Dear colleague,

An electron trapped in the buffer of your transistor removes a fraction of an electron from the channel, and its depth sets that fraction. With the two-dimensional electron gas (2DEG) and the conducting substrate both grounded, the fraction is $1-z/t$ at depth $z$ in a buffer of thickness $t$ and uniform permittivity. I derive this weight below, turn it into an equivalent back-gate voltage and a rise in on-resistance, and evaluate it for a model iron-doped GaN buffer on conducting SiC.

### Premises and conventions

I use SI units, with $q>0$ the elementary charge. The coordinate $z$ points downward, from the 2DEG at $z=0$ to the top of the substrate at $z=t$. The barrier lies at $z<0$.

I compare two states of the same device. The reference state, before stress, has the electron sheet density $n_{s0}$. The trapped state, after stress, has the sheet density $n_s$. The loss

$$\Delta n_s=n_{s0}-n_s$$

is positive when the channel loses electrons. My premises are these:

1. **Geometry.** The layers are planar and laterally uniform, so all quantities vary with $z$ alone.
2. **Buffer.** It is a linear dielectric of uniform permittivity $\varepsilon$, without mobile charge. In the trapped state it holds $N(z)$ more trapped electrons per unit volume than in the reference state. This excess stays frozen while you take your reading, so electrostatics applies.
3. **Conductors.** The 2DEG is an ideally conducting sheet of zero thickness, and the substrate is an ideal conductor. Both exchange charge freely with ground, and each has the same electrostatic potential in the two states. The channel remains populated, $n_s>0$.
4. **Fixed charges.** The spontaneous and piezoelectric polarisation charges, the ionised dopants, and the charges in the barrier and on its surface are the same in both states.
5. **Top surface.** The region is ungated, and the field above its surface is the same in both states.

Later I relax the uniform permittivity and the fixed potentials, one at a time.

### The equation for the difference

Poisson's equation is linear, so I may subtract its form in the reference state from its form in the trapped state. Every charge named in premise 4 cancels. In particular, the polarisation charge helps to set $n_{s0}$ but drops out of the equation for the change.

Let $\phi(z)$ be the potential in the trapped state minus that in the reference state. The change of charge density in the buffer is $-qN(z)$, so

$$\varepsilon\,\phi''(z)=qN(z),\qquad \phi(0)=\phi(t)=0, \tag{1}$$

where primes on functions denote derivatives with respect to $z$. The boundary values follow from premise 3. Any built-in potential between channel and substrate is common to both states and has cancelled too.

The change of the field along $z$ is $-\phi'$. It vanishes above the surface by premise 5. No charge changes between there and the 2DEG, so by Gauss's law it also vanishes throughout the barrier.

Now enclose the 2DEG in a thin pillbox. Its electronic charge per unit area changes from $-qn_{s0}$ to $-qn_s$, that is, by $+q\,\Delta n_s$. The change of flux through the upper face is zero, and the lower face gives

$$q\,\Delta n_s=-\varepsilon\,\phi'(0), \tag{2}$$

with the derivative taken on the buffer side. A second pillbox encloses the substrate surface. There is no field inside the conductor, and the outward normal of the upper face points along $-z$. If $\Delta n_{\rm sub}$ is the number of electrons per unit area that the substrate loses, then

$$q\,\Delta n_{\rm sub}=+\varepsilon\,\phi'(t). \tag{3}$$

### The weight

Integrating (1) once from the channel downward gives

$$\phi'(z)=\phi'(0)+\frac{q}{\varepsilon}\int_0^z N(y)\,dy. \tag{4}$$

I integrate again, using $\phi(0)=0$, and exchange the order of the two integrations. The charge at depth $y$ contributes to the slope over the interval from $y$ to $z$, of length $z-y$, so

$$\phi(z)=\phi'(0)\,z+\frac{q}{\varepsilon}\int_0^z (z-y)\,N(y)\,dy. \tag{5}$$

The grounded substrate requires $\phi(t)=0$, which fixes the remaining constant:

$$\phi'(0)=-\frac{q}{\varepsilon}\int_0^t\left(1-\frac{y}{t}\right)N(y)\,dy.$$

On inserting this in (2), both $q$ and $\varepsilon$ cancel, and we have the result:

$$\boxed{\;\Delta n_s=\int_0^t N(z)\left(1-\frac{z}{t}\right)dz\;} \tag{6}$$

The back-gating weight $w(z)=1-z/t$ falls linearly from one at the channel to zero at the substrate. Equation (6) holds under premises 1 to 5, and premise 3 requires that the loss it gives be smaller than $n_{s0}$.

The rest of the compensating charge lies on the substrate. Setting $z=t$ in (4) and using (2), (3) and (6), I find

$$\Delta n_{\rm sub}=\int_0^t N(z)\,\frac{z}{t}\,dz,\qquad \Delta n_s+\Delta n_{\rm sub}=N_T\equiv\int_0^t N(z)\,dz. \tag{7}$$

The two conductors together lose as many electrons as the buffer has gained.

### Consequences for a given profile

For a uniform excess density $N$, equation (6) gives

$$\Delta n_s=N\left[z-\frac{z^2}{2t}\right]_0^t=\frac{Nt}{2}. \tag{8}$$

You can check this directly. The solution of (1) is then the parabola $\phi=qNz(z-t)/(2\varepsilon)$, whose slope at the channel is $-qNt/(2\varepsilon)$, and (2) returns $Nt/2$. The substrate loses the other half.

For any profile with $N_T\neq0$, define the centroid $\bar z=N_T^{-1}\int_0^t zN(z)\,dz$. Then (6) becomes

$$\Delta n_s=N_T\left(1-\frac{\bar z}{t}\right). \tag{9}$$

Two profiles with the same total and the same centroid therefore give you the same loss, and a reading of $\Delta n_s$ cannot tell them apart. If $N\ge0$ everywhere, then $0\le w\le1$ implies $0\le\Delta n_s\le N_T$, so your reading is a lower bound on the trapped sheet density. Reflecting a profile about the middle of the buffer replaces $\bar z$ by $t-\bar z$ and turns the loss into $N_T-\Delta n_s$.

### Layered buffers and substrate bias

Suppose now that the permittivity depends on depth, and leave $\phi(0)$ and $\phi(t)$ unspecified. Poisson's equation for the difference reads $(\varepsilon\phi')'=qN$, and (2) holds with the permittivity just below the channel. Define the buffer capacitance per unit area $C_b$ and a generalised weight by

$$\frac{1}{C_b}=\int_0^t\frac{dy}{\varepsilon(y)},\qquad w(z)=C_b\int_z^t\frac{dy}{\varepsilon(y)}. \tag{10}$$

By construction $w(0)=1$, $w(t)=0$ and $\varepsilon w'=-C_b$. Thus $w$ is the potential profile of the uncharged buffer, normalised to one at the channel and zero at the substrate.

Multiply Poisson's equation by $w$ and integrate by parts. Both $w$ and $\varepsilon\phi'$ are continuous across the internal interfaces, so these add no terms:

$$q\int_0^t Nw\,dz=\Big[w\,\varepsilon\phi'\Big]_0^t-\int_0^t\varepsilon w'\phi'\,dz=-\varepsilon(0)\,\phi'(0)+C_b\big[\phi(t)-\phi(0)\big].$$

The first term on the right is $q\,\Delta n_s$ by (2). Hence

$$\Delta n_s=\int_0^t N(z)\,w(z)\,dz-\frac{C_b}{q}\big[\phi(t)-\phi(0)\big]. \tag{11}$$

With both conductors grounded the bracket vanishes, and (6) survives with the weight (10). For uniform permittivity, $C_b=\varepsilon/t$ and $w=1-z/t$ again.

Next hold the channel at ground and change the substrate potential by $V_{\rm sub}$, with no excess trapped charge. Equation (11) gives $\Delta n_s=-C_bV_{\rm sub}/q$, so a negative substrate voltage depletes the channel. The trapped electrons cause the same loss as the substrate voltage

$$V_{\rm eq}=-\frac{q}{C_b}\int_0^t N(z)\,w(z)\,dz. \tag{12}$$

This is the sense in which the buffer charge acts as a back gate.

### A channel with a finite density of states

Grounding fixes the Fermi level $E_F$ of the 2DEG, and a sheet with a finite density of states must shift its potential to change its population. To include this, take one parabolic, spin-degenerate subband of effective mass $m^*$ in the degenerate limit:

$$n_s=D\,(E_F-E_0),\qquad D=\frac{m^*}{\pi\hbar^2}.$$

Let the subband edge $E_0$ follow the potential rigidly, so that it shifts by $-q\phi(0)$. Then $\Delta n_s=-qD\,\phi(0)$, or $\phi(0)=-q\,\Delta n_s/C_q$, where $C_q=q^2D$ is the quantum capacitance per unit area. Putting this and $\phi(t)=0$ into (11) and collecting the terms in $\Delta n_s$ gives

$$\Delta n_s=\frac{1}{1+C_b/C_q}\int_0^t N(z)\,w(z)\,dz. \tag{13}$$

The weight keeps its shape and is multiplied by a factor independent of depth. The ideal sheet of premise 3 is the limit $C_b/C_q\to0$.

### The on-resistance

Read the channel in the limit of vanishing drain voltage, so that it stays at ground potential, and assume that its mobility $\mu$ is the same in both states. The sheet resistance is $1/(q\mu n_s)$. For a laterally uniform stretch of channel, contacts excluded, the resistance $R$ after stress and the resistance $R_0$ before it are then related by

$$\frac{R}{R_0}=\frac{n_{s0}}{n_{s0}-\Delta n_s}. \tag{14}$$

At a fixed small voltage across this stretch, the current collapses by the fraction $\Delta n_s/n_{s0}$.

### An iron-doped buffer on conducting SiC

I return to premises 1 to 5, with the SiC as the grounded conductor at $z=t$. In my model the iron concentration has a constant value $N_{\rm Fe}$ below a depth $d$ and decays exponentially toward the channel with a length $\ell$. I assume that the stress adds one electron to a fraction $f$ of the iron centres, the same fraction at every depth. With $N_0=fN_{\rm Fe}$,

$$N(z)=\begin{cases}N_0\,e^{-(d-z)/\ell}, & 0<z<d\quad\text{(tail)},\\ N_0, & d\le z<t\quad\text{(plateau)}.\end{cases}$$

Direct integration gives the trapped sheet density, with the tail first and the plateau second:

$$N_T=N_0\,\ell\left(1-e^{-d/\ell}\right)+N_0\,(t-d). \tag{15}$$

For the tail's share of (6), substitute $u=d-z$, so that the weight becomes $1-d/t+u/t$. The two integrals needed are

$$\int_0^d e^{-u/\ell}\,du=\ell\left(1-e^{-d/\ell}\right),\qquad \int_0^d u\,e^{-u/\ell}\,du=\ell^2\left(1-e^{-d/\ell}\right)-\ell d\,e^{-d/\ell}.$$

On the plateau the weight falls linearly from $1-d/t$ to zero over the length $t-d$, and its integral is $(t-d)^2/(2t)$. Adding the two regions in the same order as before,

$$\Delta n_s=N_0\,\ell\left[1-\frac{d-\ell}{t}-\left(1+\frac{\ell}{t}\right)e^{-d/\ell}\right]+N_0\,\frac{(t-d)^2}{2t}. \tag{16}$$

All the following parameters are assumed, so the results belong to the model. I take $t$ = 2000 nm, $d$ = 800 nm and $\ell$ = 250 nm. The assumed iron concentration is $N_{\rm Fe}$ = 1.0 × 10¹⁸ cm$^{-3}$ and the assumed filling fraction is $f$ = 0.02, so that $N_0$ = 2.0 × 10¹⁶ cm$^{-3}$. I also assume $n_{s0}$ = 1.0 × 10¹³ cm$^{-2}$, a relative permittivity of 10, and an effective mass of 0.2 free-electron masses. Equations (15) and (16) give:

| Region | Trapped electrons (cm$^{-2}$) | Removed from the 2DEG (cm$^{-2}$) | Mean weight |
|---|---|---|---|
| Tail | 4.80 × 10¹¹ | 3.40 × 10¹¹ | 0.708 |
| Plateau | 2.40 × 10¹² | 7.20 × 10¹¹ | 0.300 |
| Whole buffer | 2.88 × 10¹² | 1.06 × 10¹² | 0.368 |

The tail holds 16.7 % of the trapped electrons but, lying nearer the channel, causes 32.0 % of the loss. The centroid is at a depth of 1264 nm, below the middle of the buffer, so the substrate loses more electrons than the channel does, namely 1.82 × 10¹² cm$^{-2}$. The finite density of states in (13) would lower the channel's loss by 0.033 %.

The plot below shows the trapped profile $N/N_0$, the weight $w$ and their product against $z/t$, for $t$ = 2000 nm, $d$ = 800 nm and $\ell$ = 250 nm. The product peaks where the plateau begins and then falls to zero at the substrate, although the trapped density stays constant there. The area under it represents the channel's loss, 36.8 % of the area under the profile, and the area between these two curves represents the substrate's loss.

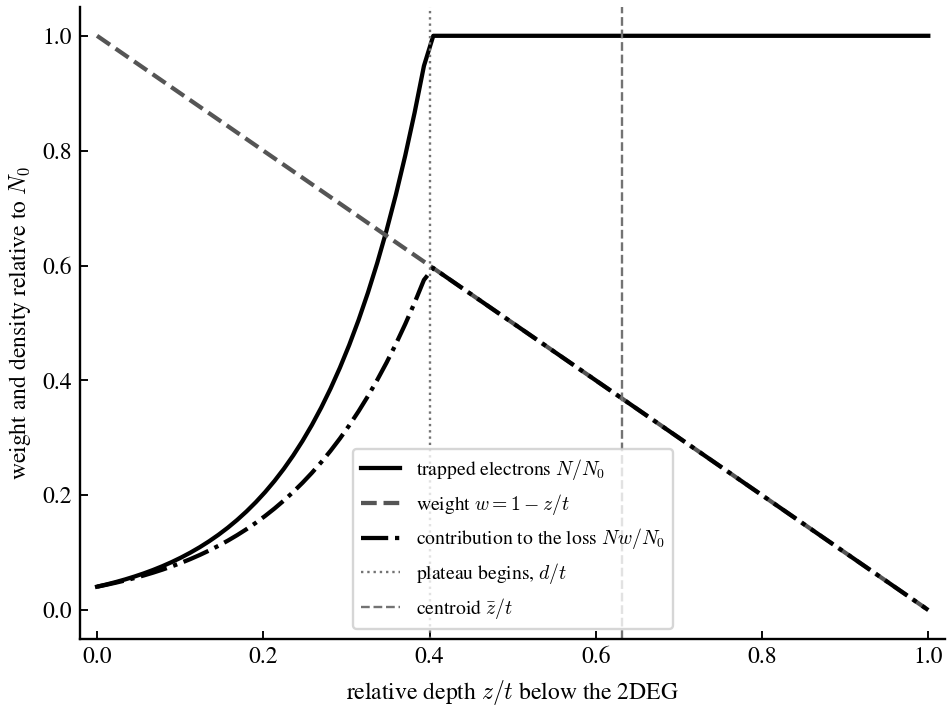

By (12), the trapped charge acts as a substrate voltage of −38.3 V. It lowers the sheet density to 8.94 × 10¹² cm$^{-2}$, so in this model you would read a current collapse of 10.6 % and, by (14), an on-resistance 1.119 times its value before stress.